Classical induced-dipole model of Rayleigh and Raman lines

Light of angular frequency ω induces a dipole in a molecule, and this dipole radiates. If the motion of the nuclei modulates the polarizability at an angular frequency Δ, the dipole acquires components at ω − Δ and ω + Δ. The radiation at ω is called the Rayleigh line, that at ω − Δ the Stokes line and that at ω + Δ the anti-Stokes line. The two shifted lines are the Raman lines.

1. Premises and conventions

SI units are used, with ε₀ the vacuum permittivity, c the speed of light and k_B the Boltzmann constant. The symbols ω, Ω and Δ denote angular frequencies. The wavenumber that belongs to ω is ω/(2πc), and the vacuum wavelength is λ = 2πc/ω. The power of a line is its time-averaged radiated energy per unit time, summed over all directions and polarizations. Every Stokes/anti-Stokes ratio below is a ratio of such powers.

Premise 1 (field). The molecule is in vacuum with its centre of mass at rest, and it is treated as a point. The field at its position is

E(t) = E₀ e cos ωt,   (1)

where e is a real unit vector, so the light is linearly polarized. The incident plane wave has the time-averaged intensity I = ε₀cE₀²/2.

Premise 2 (response). The induced dipole vector is linear in the field and follows it without delay:

μ(t) = α(t) E(t).   (2)

The polarizability α is a real symmetric tensor. It depends on the instantaneous positions of the nuclei and does not depend on ω. This is the meaning of "non-resonant" on this page.

Premise 3 (vibration). The nuclei move classically, and neither the incident nor the emitted light acts back on their motion. One normal coordinate Q, of effective mass m, oscillates harmonically with amplitude Q₀ and phase δ:

Q(t) = Q₀ cos(ω_k t + δ),  with 0 < ω_k < ω.   (3)

Its energy is U = mω_k²Q₀²/2. For a diatomic molecule, Q is the bond length minus its equilibrium value and m is the reduced mass.

Premise 4 (linear modulation). The polarizability is linear in Q:

α = α₀ + α′Q,   (4)

where α₀ is the tensor at equilibrium and α′ is its derivative with respect to Q there.

Premise 5 (radiation). The scattered light is the classical radiation of the point dipole μ(t). Write μ̈ for d²μ/dt². At a distance r in the far zone, in a direction at the angle Θ to μ̈, the radiated electric field has the magnitude

E_rad = |μ̈| sin Θ / (4πε₀c²r),   (5)

with μ̈ taken at the retarded time t − r/c. The energy flux there is ε₀cE_rad².

Premise 6 (orientation). In sections 2 to 5 the orientation of the molecule is fixed. In sections 6 and 7 the molecule is linear and rotates free of torque, with a constant moment of inertia J about axes perpendicular to the bond and no angular momentum about the bond. Rotation and vibration do not affect each other.

2. The dipole of a vibrating molecule

Insert (3) into (4), and then (4) and (1) into (2):

μ(t) = E₀ (α₀e) cos ωt + E₀Q₀ (α′e) cos(ω_k t + δ) cos ωt.

Here α₀e and α′e are the constant vectors obtained by applying the two tensors to e. Adding the addition theorems for cos(A − B) and cos(A + B) gives

cos A cos B = ½ [cos(A − B) + cos(A + B)].   (6)

With A = ωt and B = ω_k t + δ, the dipole becomes

μ(t) = E₀ (α₀e) cos ωt + ½ E₀Q₀ (α′e) [cos((ω − ω_k)t − δ) + cos((ω + ω_k)t + δ)].   (7)

The first term oscillates at the frequency of the light and produces the Rayleigh line. The two terms in the bracket produce the Stokes and the anti-Stokes line. They have the same vector amplitude ½E₀Q₀α′e, because (6) divides the product equally between the difference and the sum frequency. If e lies along a common principal axis of both tensors, α₀ and α′ can be read as scalars, and for δ = 0 equation (7) reduces to

μ(t) = α₀E₀ cos ωt + ½ α′Q₀E₀ [cos((ω − ω_k)t) + cos((ω + ω_k)t)].

Equation (7) contains the vibrational selection rule. The shifted terms are present for some polarization e if and only if α′ ≠ 0, that is, if the vibration changes the polarizability to first order. A permanent dipole moment does not enter this condition.

For a homonuclear diatomic molecule, inversion through the centre maps the nuclear configuration onto itself at every bond length. Inversion reverses a vector, so the field-free dipole moment vanishes for all Q. In (2) it reverses both μ and E and leaves α unchanged. Inversion symmetry therefore puts no condition on α′ and allows the Raman lines of the stretch.

3. The power radiated in one line

By Premise 5, the power per unit solid angle is r² times the flux:

r² ε₀cE_rad² = |μ̈|² sin²Θ / (16π²ε₀c³).

The element of solid angle, integrated over the azimuth, is 2π sin Θ dΘ. The integral of 2π sin³Θ from 0 to π is 8π/3. The instantaneous power is therefore given by Larmor's formula for a dipole,

P(t) = |μ̈|² / (6πε₀c³).   (8)

To cover vibration and rotation with one calculation, consider a dipole that is a finite sum of lines j with distinct positive frequencies Ω_j:

μ(t) = E₀ Σ_j [p_j cos(Ω_j t + χ_j) + q_j sin(Ω_j t + χ_j)].   (9)

The p_j and q_j are constant real vectors, and the χ_j are constant phases. Define the strength of line j as

s_j = |p_j|² + |q_j|².

Differentiating (9) twice multiplies line j by −Ω_j². The square |μ̈|² then consists of the square of each line and of cross terms between different lines.

The time average is the mean over an interval τ in the limit τ → ∞. For a nonzero frequency Ω, the mean of cos(Ωt + χ) over τ is at most 2/(|Ω|τ) in magnitude, so its time average is zero. A cross term between lines i and j is a sum of sinusoids at Ω_i − Ω_j and Ω_i + Ω_j. Neither frequency is zero, so every cross term averages to zero, whatever the phases.

In the square of a single line, cos² and sin² each average to ½ and the product of sine and cosine averages to zero. The time average of |μ̈|² is thus ½E₀² Σ_j Ω_j⁴s_j. By (8), the mean power is a sum of separate line powers,

P_j = E₀² Ω_j⁴ s_j / (12πε₀c³).   (10)

Dividing by the incident intensity I = ε₀cE₀²/2 removes the field amplitude and defines the cross section of the line:

σ_j = P_j/I = K Ω_j⁴ s_j,  with K = 1/(6πε₀²c⁴).   (11)

The fourth power arises from the two time derivatives in μ̈, each of which gives one factor Ω_j, and from the square in (8). The frequency in it is that of the scattered line.

4. The Stokes/anti-Stokes ratio

The three frequencies in (7) are distinct and positive because 0 < ω_k < ω. Equation (7) therefore has the form (9), with all q_j = 0. With the labels R for Rayleigh, S for Stokes and AS for anti-Stokes, the strengths are

s_R = |α₀e|²,  s_S = s_AS = ¼ Q₀² |α′e|².   (12)

Inserting them into (10) gives

P_R = E₀² ω⁴ |α₀e|² / (12πε₀c³),
P_S = E₀² (ω − ω_k)⁴ Q₀² |α′e|² / (48πε₀c³),
P_AS = E₀² (ω + ω_k)⁴ Q₀² |α′e|² / (48πε₀c³).   (13)

All three powers are proportional to the incident intensity, and none depends on the vibrational phase δ. Suppose that the Raman lines are present, so that Q₀ ≠ 0 and α′e ≠ 0. In the quotient of the last two powers every factor cancels except the frequency factors:

ρ = P_S/P_AS = [(ω − ω_k)/(ω + ω_k)]⁴ < 1.   (14)

The inequality follows from 0 < ω − ω_k < ω + ω_k. In this model the anti-Stokes line carries more power than the Stokes line, because two dipoles of equal amplitude radiate in proportion to the fourth powers of their frequencies.

The ratio is a function of the single variable x = ω_k/ω, namely ρ = [(1 − x)/(1 + x)]⁴. Its derivative is

dρ/dx = −8(1 − x)³/(1 + x)⁵,

which is negative for 0 < x < 1. The ratio thus falls steadily from 1 to 0 as x goes from 0 to 1. For a given vibration it moves towards 1 as the frequency of the light is raised.

5. Why the ratio contains no Boltzmann factor

Let the oscillator be drawn from a classical canonical ensemble at temperature T. Its probability density in the plane of coordinate and momentum is then proportional to exp(−U/(k_BT)).

An orbit of energy U is an ellipse in this plane with the semi-axes Q₀ and mω_kQ₀. It encloses the area πmω_kQ₀² = 2πU/ω_k. Equal energy intervals therefore correspond to equal areas, and the normalized probability of an energy between U and U + dU is

exp(−U/(k_BT)) dU/(k_BT).

Multiplying by U and integrating from 0 to ∞ gives the mean energy k_BT. Let angle brackets denote this ensemble mean. Since Q₀² = 2U/(mω_k²),

⟨Q₀²⟩ = 2k_BT/(mω_k²).   (15)

The Raman strengths (12) are proportional to Q₀², and the frequency of a harmonic oscillator does not depend on its amplitude. The mean cross sections per molecule follow by putting (15) into (12) and (11):

⟨σ_S⟩ = K (ω − ω_k)⁴ |α′e|² k_BT/(2mω_k²),
⟨σ_AS⟩ = K (ω + ω_k)⁴ |α′e|² k_BT/(2mω_k²).   (16)

Both are proportional to T, and their quotient is again (14). The Boltzmann weight has entered the calculation, but it has entered both lines through the same number ⟨Q₀²⟩ and cancels.

The cancellation extends beyond thermal equilibrium. By (12), each single molecule has s_S = s_AS, whatever its amplitude and orientation. The two mean strengths are then equal for any distribution of amplitudes and orientations, and (14) holds whenever that common mean is finite and nonzero.

6. The linear rotor

Now set Q = 0 and let the molecule rotate. Let n be the unit vector along its axis. By axial symmetry, the polarizability has one principal value α∥ along n and a twofold principal value α⊥ perpendicular to n. Define the mean polarizability and the anisotropy by

ᾱ = (α∥ + 2α⊥)/3,  γ = α∥ − α⊥,

so that α⊥ = ᾱ − γ/3 and α∥ = ᾱ + 2γ/3. The part (n·e)n of e is multiplied by α∥ and the remainder by α⊥. Hence

αe = (ᾱ − γ/3) e + γ (n·e) n.   (17)

With no torque, the angular momentum is constant, and by Premise 6 it is perpendicular to n. The axis therefore turns uniformly in the plane perpendicular to the angular momentum. If L is the magnitude of the angular momentum, the angular velocity is ω_rot = L/J. We require 0 < 2ω_rot < ω.

Choose right-handed orthonormal vectors u, v, z, with z along the angular momentum and with e in the plane of u and z. If θ is the angle between e and z, then

e = u sin θ + z cos θ,
n = u cos φ + v sin φ,  with φ = ω_rot t + φ₀.

The scalar product is n·e = sin θ cos φ. The double-angle formulas cos²φ = ½(1 + cos 2φ) and sin φ cos φ = ½ sin 2φ give

(n·e) n = ½ sin θ (u + u cos 2φ + v sin 2φ).

Inserting this into (17) separates a constant vector b from an oscillating part:

αe = b + ½ γ sin θ (u cos 2φ + v sin 2φ),
b = (ᾱ + γ/6) u sin θ + (ᾱ − γ/3) z cos θ.   (18)

The polarizability is modulated at 2ω_rot, and (18) has no term at ω_rot. The reason is visible in (17): n occurs twice, so the polarizability is the same for n and −n and repeats after half a turn.

Multiply (18) by E₀ cos ωt. Use (6) for the term along u, and for the term along v use

sin 2φ cos ωt = ½ [sin(ωt + 2φ) − sin(ωt − 2φ)].

The result is

μ(t) = E₀ b cos ωt
  + ¼ E₀γ sin θ [u cos(ωt − 2φ) − v sin(ωt − 2φ)]
  + ¼ E₀γ sin θ [u cos(ωt + 2φ) + v sin(ωt + 2φ)].   (19)

The second and third terms are dipoles of constant magnitude that turn in opposite senses, at the frequencies ω − 2ω_rot and ω + 2ω_rot. They produce the rotational Stokes and anti-Stokes lines. Both vanish if γ = 0, so rotational Raman scattering by a linear molecule requires an anisotropic polarizability.

Equation (19) has the form (9). In each shifted line, p and q both have the magnitude ¼|γ| sin θ. The strength s₀ of the unshifted line and the strength s₂ of each shifted line are therefore

s₀ = |b|² = (ᾱ + γ/6)² sin²θ + (ᾱ − γ/3)² cos²θ,
s₂ = γ² sin²θ/8.   (20)

From here on, take the directions of the angular momentum to be distributed isotropically. The weight of θ is ½ sin θ dθ, with which cos²θ averages to 1/3 and sin²θ to 2/3. In s₀ the terms in ᾱγ then cancel, since (2/3)(1/3) − (1/3)(2/3) = 0. The terms in γ² add up to 1/54 + 1/27 = 1/18. The averaged strengths are

s₀ = ᾱ² + γ²/18,  s₂ = γ²/12.   (21)

The three strengths sum to s₀ + 2s₂ = ᾱ² + 2γ²/9. This equals (α∥² + 2α⊥²)/3, which is the orientation average of |αe|² for a molecule that does not rotate. Rotation thus redistributes the strength without changing its sum. The part ᾱ² stays in the unshifted line. Of the anisotropic part 2γ²/9, one quarter stays unshifted and three eighths go into each shifted line.

The two shifted lines have equal strengths, so (10) gives their power ratio as

ρ_rot = [(ω − 2ω_rot)/(ω + 2ω_rot)]⁴ < 1.   (22)

7. Rotation and vibration together

Let Q be a stretching coordinate, so that the molecule stays linear and (17) holds at every instant. Premise 4 then reads

ᾱ = ᾱ₀ + ᾱ′Q,  γ = γ₀ + γ′Q.

The dipole (19) is linear in ᾱ and γ. It is therefore the sum of two parts: (19) evaluated with ᾱ₀ and γ₀, and Q(t) times (19) evaluated with ᾱ′ and γ′. The first part gives the three lines of section 6.

In the second part, each of three lines is multiplied by Q₀ cos η, where η = ω_k t + δ. For a line with the total phase ψ, the addition theorems give

(p cos ψ + q sin ψ) cos η = ½ [p cos(ψ − η) + q sin(ψ − η)] + ½ [p cos(ψ + η) + q sin(ψ + η)].   (23)

Each line thus splits into two, displaced by −ω_k and +ω_k, and each of the two has Q₀²/4 times the original strength. There are nine lines in all. They are distinct and have positive frequencies if

4ω_rot < ω_k  and  ω_k + 2ω_rot < ω.

The first condition keeps the three groups of three lines apart, and the second keeps the lowest frequency above zero. Under these conditions section 3 applies, and (21) gives the averaged strength of each line:

at ω:  s = ᾱ₀² + γ₀²/18,
at ω ± 2ω_rot:  s = γ₀²/12,
at ω ± ω_k:  s = (Q₀²/4)(ᾱ′² + γ′²/18),
at ω ± ω_k ± 2ω_rot (all four sign choices):  s = Q₀²γ′²/48.   (24)

These strengths are symmetric about ω. For each of the shifts Δ = 2ω_rot, ω_k − 2ω_rot, ω_k and ω_k + 2ω_rot whose lines have nonzero strength, (10) therefore gives

P(ω − Δ)/P(ω + Δ) = [(ω − Δ)/(ω + Δ)]⁴ < 1.   (25)

For Δ = ω_k this is (14), which thus holds for the central vibrational lines of the rotating molecule as well. The range of validity of (25) is set by Premises 1 to 6 and the two frequency conditions above. The equality of the paired strengths rests on the real, frequency-independent polarizability of Premise 2 and on the prescribed classical motion of Premise 3.

8. Numerical illustration: the N₂ stretch in 532 nm light

Take the N₂ stretch at the given wavenumber of 2331 cm⁻¹ and light of the given vacuum wavelength 532 nm. The light has the wavenumber 18797 cm⁻¹, so that x = ω_k/ω = 0.1240. By (7), the vibrational lines lie at

Stokes: 16466 cm⁻¹, or 607.3 nm,
anti-Stokes: 21128 cm⁻¹, or 473.3 nm.

The factor 2πc cancels in (14), so wavenumbers can be inserted directly:

ρ = (16466/21128)⁴ = 0.369.

The classical anti-Stokes power is 2.71 times the Stokes power. This ratio and the two line positions follow from the two given numbers, with no further parameter.

For the cross sections and the rotational lines, take a model diatomic molecule with this vibration frequency and two atoms of the given mass 14 amu each. The following round values are assumed parameters of the model, and the results that rest on them are the model's:

bond length d = 1.1 Å,
ᾱ₀/(4πε₀) = 2 Å³ and γ₀/(4πε₀) = 0.7 Å³,
ᾱ′/(4πε₀) = 2 Å² and γ′/(4πε₀) = 2 Å².

The reduced mass m is half the atomic mass, and J = md². Let the temperature be T = 300 K. We set Q₀² equal to its thermal mean (15), which gives Q₀ = 1.92 pm. We give the rotor a single angular speed, fixed by the choice Jω_rot²/2 = k_BT. Then ω_rot = 7.67 × 10¹² rad/s, and the shift 2ω_rot corresponds to 81.5 cm⁻¹. Both frequency conditions of section 7 are met.

Equations (24) and (11) give the wavelength and the cross section of each of the nine lines.

Vibrational Stokes group
ω − ω_k − 2ω_rot: 610.3 nm, σ = 2.90 × 10⁻³² cm²
ω − ω_k: 607.3 nm, σ = 3.75 × 10⁻³¹ cm²
ω − ω_k + 2ω_rot: 604.3 nm, σ = 3.02 × 10⁻³² cm²

Rayleigh line and rotational lines
ω − 2ω_rot: 534.3 nm, σ = 6.54 × 10⁻²⁹ cm²
ω: 532.0 nm, σ = 6.56 × 10⁻²⁷ cm²
ω + 2ω_rot: 529.7 nm, σ = 6.77 × 10⁻²⁹ cm²

Vibrational anti-Stokes group
ω + ω_k − 2ω_rot: 475.1 nm, σ = 7.89 × 10⁻³² cm²
ω + ω_k: 473.3 nm, σ = 1.02 × 10⁻³⁰ cm²
ω + ω_k + 2ω_rot: 471.5 nm, σ = 8.14 × 10⁻³² cm²

The central Stokes line of the model has 5.71 × 10⁻⁵ times the power of the Rayleigh line. The pair of pure rotational lines has the ratio ρ_rot = 0.966 by (22). This is closer to 1 than the vibrational ratio, since the shift is smaller.

The wavelength λ of the light is varied in the figure, which shows ρ from (14) and ρ_rot from (22) with the shifts held at 2331 cm⁻¹ for the vibration and 81.5 cm⁻¹ for the model rotor; the vertical line marks 532 nm. Both ratios stay below 1, so the anti-Stokes line of this model carries more power throughout, and both move towards 1 as the wavelength is shortened. At long wavelengths the vibrational shift becomes a large fraction of ω and ρ falls towards zero, while ρ_rot decreases only slowly.

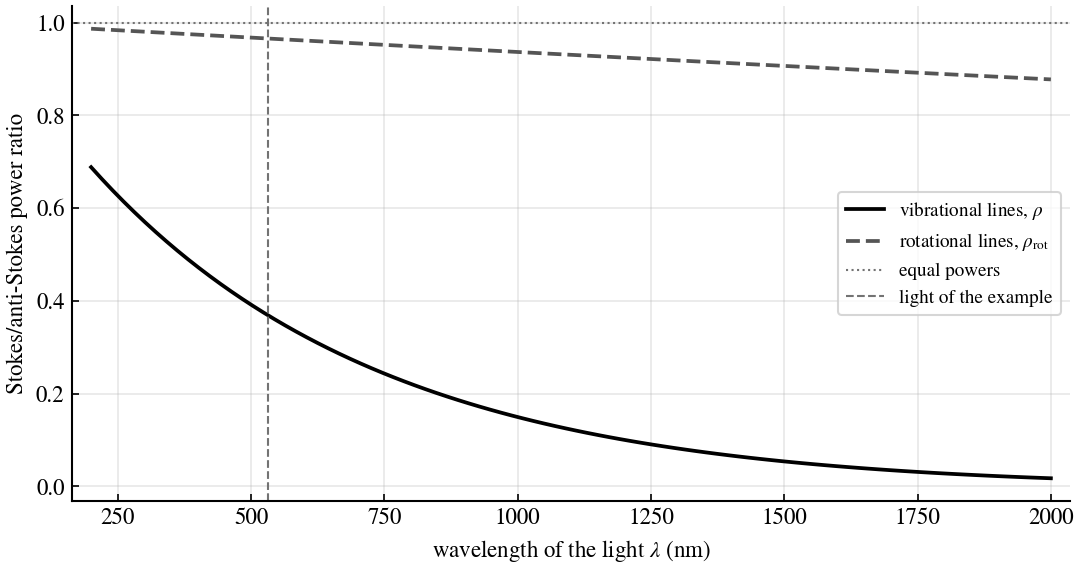

At a given incident intensity of 1000 W/cm², equation (10) gives the powers per molecule P_S = 3.75 × 10⁻²⁸ W and P_AS = 1.02 × 10⁻²⁷ W for the two central vibrational lines. By (15), doubling the temperature doubles both powers and leaves their ratio at P_S/P_AS = 0.369.